Dear Clara,

Your gallium-rich growth of the Ga₂O₃ drift layer can be settled by counting atoms, provided that the suboxide Ga₂O is counted as a product that carries oxygen away. I have put the question as a problem with numbers, followed by its solution.

PROBLEM

A Ga₂O₃ drift layer is grown by molecular-beam epitaxy from elemental gallium and active atomic oxygen. Fluxes are counted per unit area and unit time: F_Ga in Ga atoms, F_O in O atoms that are available for reaction, and the growth flux G in Ga₂O₃ formula units. The data are:

Active oxygen flux: F_O = 10¹⁵ cm⁻² s⁻¹
Flux ratio: F_Ga/F_O = 1.2
Planned layer thickness: L = 600 nm
Density of formula units in the film, an assumed parameter of the model: n = 2 × 10²² cm⁻³

The growth model has four premises.

1. Growth is steady, and the surface stores neither gallium, oxygen nor Ga₂O.
2. Gallium takes up oxygen first in the step 2 Ga + O → Ga₂O. As long as there is enough oxygen for this step, all gallium passes through it.
3. Ga₂O is oxidised further in the step Ga₂O + 2 O → Ga₂O₃ as far as the remaining oxygen allows. Ga₂O that finds no oxygen desorbs, and oxygen that finds no Ga₂O leaves the surface.
4. Finished Ga₂O₃ stays in the film and does not react with arriving gallium.

(a) Derive G as a function of F_Ga and F_O, and find its maximum at fixed F_O.
(b) Find the growth rate and the time needed for the planned layer.
(c) Find the desorbing Ga₂O flux and close the gallium and oxygen budgets.
(d) Which oxygen-rich gallium flux gives the same growth rate at the same F_O?
(e) The gallium flux rises linearly by 5 percent of its starting value during the planned time, while F_O stays constant. How much thickness is missing at the end?
(f) In another run of the planned length, F_Ga is steady at its set value, but the layer measures 570 nm. What was the active oxygen flux, if it was constant during that run?

SOLUTION

(a) The growth law

Let S be the rate per area of the first step, D the desorbing flux of Ga₂O molecules, and X the flux of unused oxygen atoms. Each event of the first step consumes two Ga atoms and one O atom. Each event of the second step consumes one Ga₂O molecule and two O atoms, and delivers one formula unit. The balances are therefore

gallium: 2S = F_Ga
oxygen: S + 2G + X = F_O
suboxide: S = G + D

The first balance gives S = F_Ga/2. Premise 3 says that Ga₂O and oxygen cannot both be left over, so at least one of D and X is zero.

Take D = 0 first. The suboxide balance then gives

G = F_Ga/2,

and the oxygen balance gives X = F_O − 3F_Ga/2. Since X cannot be negative, this case requires F_Ga ≤ 2F_O/3. It is the oxygen-rich branch, in which all gallium ends up in the film.

Now take X = 0. The oxygen balance gives 2G = F_O − F_Ga/2, hence

G = F_O/2 − F_Ga/4,

and the suboxide balance gives

D = F_Ga/2 − G = 3F_Ga/4 − F_O/2.

Since D cannot be negative, this case requires F_Ga ≥ 2F_O/3. Since G cannot be negative, it also requires F_Ga ≤ 2F_O. This is the gallium-rich branch.

At F_Ga = 2F_O the first step consumes all the oxygen. For a still larger gallium flux it continues to do so, because it has priority. Nothing is then left for the second step, and G = 0.

The complete law is

G = F_Ga/2 for 0 ≤ F_Ga ≤ 2F_O/3
G = F_O/2 − F_Ga/4 for 2F_O/3 ≤ F_Ga ≤ 2F_O
G = 0 for F_Ga ≥ 2F_O

At fixed F_O the first branch rises with slope 1/2 and the second falls with slope −1/4. They meet at F_Ga = 2F_O/3, where both give the maximum

G_max = F_O/3.

The fall beyond the maximum has a plain cause. With X = 0, each formula unit holds three O atoms and each desorbing Ga₂O molecule removes one, so that 3G + D = F_O, or G = (F_O − D)/3. More gallium means a larger D, and D is paid for in oxygen. A count that lets surplus gallium leave without oxygen would set D = 0 in this expression and give a plateau at F_O/3.

The two counts agree up to F_Ga = 2F_O/3, but beyond it the one without oxygen loss stays on its plateau, while the growth law falls to zero at F_Ga = 2F_O. The plot shows G/F_O against F_Ga/F_O at fixed F_O. The point marks your flux ratio of 1.2, on the falling branch.

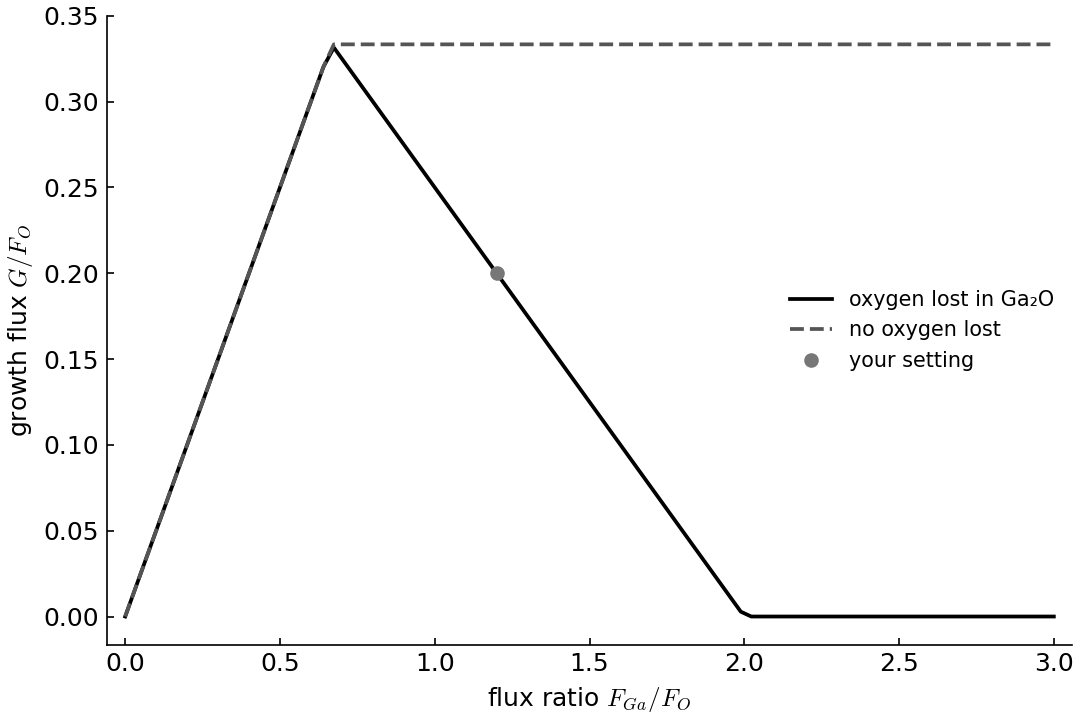

(b) Growth rate and time

Your gallium flux is

F_Ga = 1.2 × 10¹⁵ cm⁻² s⁻¹ = 1.20 × 10¹⁵ cm⁻² s⁻¹.

The ratio 1.2 lies between 2/3 and 2, so the gallium-rich branch applies:

G = F_O/2 − F_Ga/4
= 5.00 × 10¹⁴ cm⁻² s⁻¹ − 3.00 × 10¹⁴ cm⁻² s⁻¹
= 2.00 × 10¹⁴ cm⁻² s⁻¹.

This is 60 percent of G_max = 3.33 × 10¹⁴ cm⁻² s⁻¹.

A film that gains G formula units per area and time, at n formula units per volume, thickens at the rate v = G/n. The units are cm⁻² s⁻¹ divided by cm⁻³, which is cm s⁻¹:

v = (2.00 × 10¹⁴ cm⁻² s⁻¹)/(2 × 10²² cm⁻³) = 1.00 × 10⁻⁸ cm s⁻¹ = 0.100 nm s⁻¹.

The planned layer takes

t = L/v = (600 nm)/(0.100 nm s⁻¹) = 6000 s,

or 100 min. Both v and t rest on the assumed density n and are results of the model. If you had timed the run with the plateau value F_O/3, you would have stopped after 3600 s, with 360 nm grown.

(c) Where the atoms go

The desorbing suboxide flux is

D = 3F_Ga/4 − F_O/2
= 9.00 × 10¹⁴ cm⁻² s⁻¹ − 5.00 × 10¹⁴ cm⁻² s⁻¹
= 4.00 × 10¹⁴ cm⁻² s⁻¹, counted in Ga₂O molecules.

Gallium budget, in Ga atoms:
into the film, 2G = 4.00 × 10¹⁴ cm⁻² s⁻¹
lost as Ga₂O, 2D = 8.00 × 10¹⁴ cm⁻² s⁻¹
sum = 1.20 × 10¹⁵ cm⁻² s⁻¹ = F_Ga

Oxygen budget, in O atoms:
into the film, 3G = 6.00 × 10¹⁴ cm⁻² s⁻¹
lost as Ga₂O, D = 4.00 × 10¹⁴ cm⁻² s⁻¹
sum = 1.00 × 10¹⁵ cm⁻² s⁻¹ = F_O

The film keeps the fraction 2G/F_Ga = F_O/F_Ga − 1/2 of the gallium, which is 33.3 percent here. It keeps 60 percent of the oxygen.

(d) The oxygen-rich partner

Every growth flux between zero and G_max occurs once on each branch. Call the oxygen-rich gallium flux F′. Equal growth requires F′/2 = F_O/2 − F_Ga/4, so

F′ = F_O − F_Ga/2
= 10¹⁵ cm⁻² s⁻¹ − 6.00 × 10¹⁴ cm⁻² s⁻¹
= 4.00 × 10¹⁴ cm⁻² s⁻¹.

The ratio F′/F_O is 0.400, which lies below 2/3 as the oxygen-rich branch requires. A growth rate by itself therefore does not tell you on which side of the maximum you are. A small change of gallium flux does: more gallium speeds growth up on the oxygen-rich side and slows it down on yours.

(e) A rising gallium flux

The relative response of G to each flux follows by differentiating the gallium-rich branch:

(F_Ga/G) ∂G/∂F_Ga = −F_Ga/(2F_O − F_Ga) = −1.50
(F_O/G) ∂G/∂F_O = 2F_O/(2F_O − F_Ga) = 2.50

The two numbers add up to 1, because G doubles when both fluxes double. A small relative error in either flux is thus magnified in the growth rate at your setting, and the oxygen error is magnified more.

For the rising flux, write the gallium flux at time τ as F_Ga(1 + cτ/t), where c is the relative rise over the whole run, here 5 percent. The final ratio is 1.26, so the run stays on the gallium-rich branch from start to end. The thickness is the time integral of G/n:

L′ = (1/n) ∫₀ᵗ [F_O/2 − F_Ga(1 + cτ/t)/4] dτ = L − c F_Ga t/(8n).

The missing thickness is

L − L′ = c F_Ga t/(8n)
= (5 percent × 1.20 × 10¹⁵ cm⁻² s⁻¹ × 6000 s)/(8 × 2 × 10²² cm⁻³)
= 2.25 × 10⁻⁶ cm = 22.5 nm,

or 3.75 percent of the plan. The relative response found above gives the same figure when it is multiplied by the mean rise c/2, since G is linear in F_Ga along the branch.

(f) Reading the oxygen flux from a thickness

The measured layer L_m corresponds to the growth flux

G_m = n L_m/t = (2 × 10²² cm⁻³ × 5.70 × 10⁻⁵ cm)/(6000 s) = 1.90 × 10¹⁴ cm⁻² s⁻¹.

At fixed F_Ga, oxygen-rich growth would have given F_Ga/2 = 6.00 × 10¹⁴ cm⁻² s⁻¹. The measured value is smaller and positive, so the run was on the gallium-rich branch. Solving that branch for the oxygen flux gives

F_O = 2G_m + F_Ga/2
= 3.80 × 10¹⁴ cm⁻² s⁻¹ + 6.00 × 10¹⁴ cm⁻² s⁻¹
= 9.80 × 10¹⁴ cm⁻² s⁻¹.

The active oxygen flux was 2 percent below its set value, while the layer came out 5 percent thin. The quotient of these two percentages is the oxygen response from part (e).

This conclusion uses the steady gallium flux as a premise. With F_O at its set value instead, a gallium-rich flux F_Ga = 2F_O − 4G_m = 1.24 × 10¹⁵ cm⁻² s⁻¹ would have produced the same thickness. On the gallium-rich branch, one thickness fixes one flux if the other is known.

Henrik